Cooling favours adsorption, so many expect a cold flexible host to be less troubled by a mechanical load that holds it shut. The lines below, from a two-state model at 300 K, lead to the opposite prediction. The closed cell is empty, the open one is full and larger by $\Delta V=0.3\ \mathrm{nm^3}$, and the guests come from an ideal gas. The load presses on the framework, independently of the gas. Where $\Delta\Omega$, the osmotic potential of the open form minus that of the closed form, crosses zero, the two forms are in equilibrium: this is the gate.

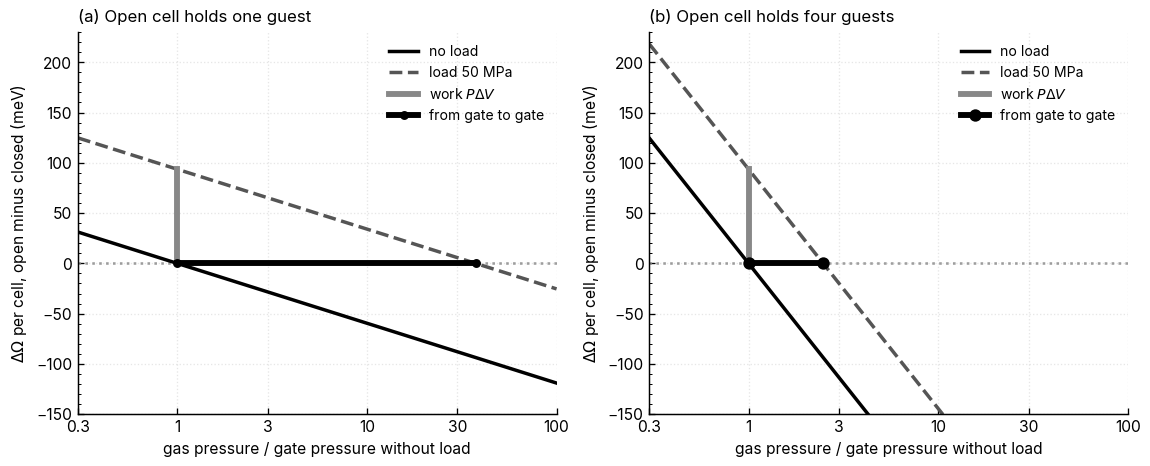

**Prediction: at 240 K, with load, volume gain and guest numbers unchanged, both black horizontal bars become 25 per cent longer on the logarithmic axis.**

Start with the grey vertical bar. Its height is the work $P\Delta V$ done against the load $P$, which contains no temperature, so the bar stays as it is. The sloping lines do change. Each guest taken from the gas lowers $\Delta\Omega$ by $k_BT$ per unit of $\ln p$, where $p$ is the gas pressure, so at 240 K every slope is 0.8 times its present value. With pressure still measured relative to the unloaded gate, now the one at 240 K, each solid line pivots about its zero crossing and each dashed line about the top of the grey bar.

A flatter dashed line has to run further to come down from the same height. The logarithmic distance between the gates grows by $1/0.8=1.25$, which means that the pressure ratio is raised to the power 1.25. Read the loaded gate in panel (b) and apply that power: the new crossing should lie near 3.1. In panel (a) the same operation carries the crossing almost to the right-hand edge, to a little above 90.

What the expectation gets right is hidden in the unit of the horizontal axis. Stronger uptake in the cold lowers the unloaded gate pressure itself, and dividing by that pressure removes the effect. What remains is the exchange rate between compression and free energy: multiplying the gas pressure by a given factor buys $k_BT\ln(\text{factor})$ per guest, and this buys less when $T$ is low.

In pascals, the loaded gate can therefore fall on cooling while its ratio to the unloaded gate rises. If opening and filling a cell releases heat $q$ without load, it releases only $q-P\Delta V$ with it. As long as $q$ exceeds the height of the grey bar, cooling divides both gate pressures, the loaded one by the smaller factor.

An experimental test needs equilibrium gates at both temperatures. An opening delay that grows in the cold under load alone would also lengthen the bar.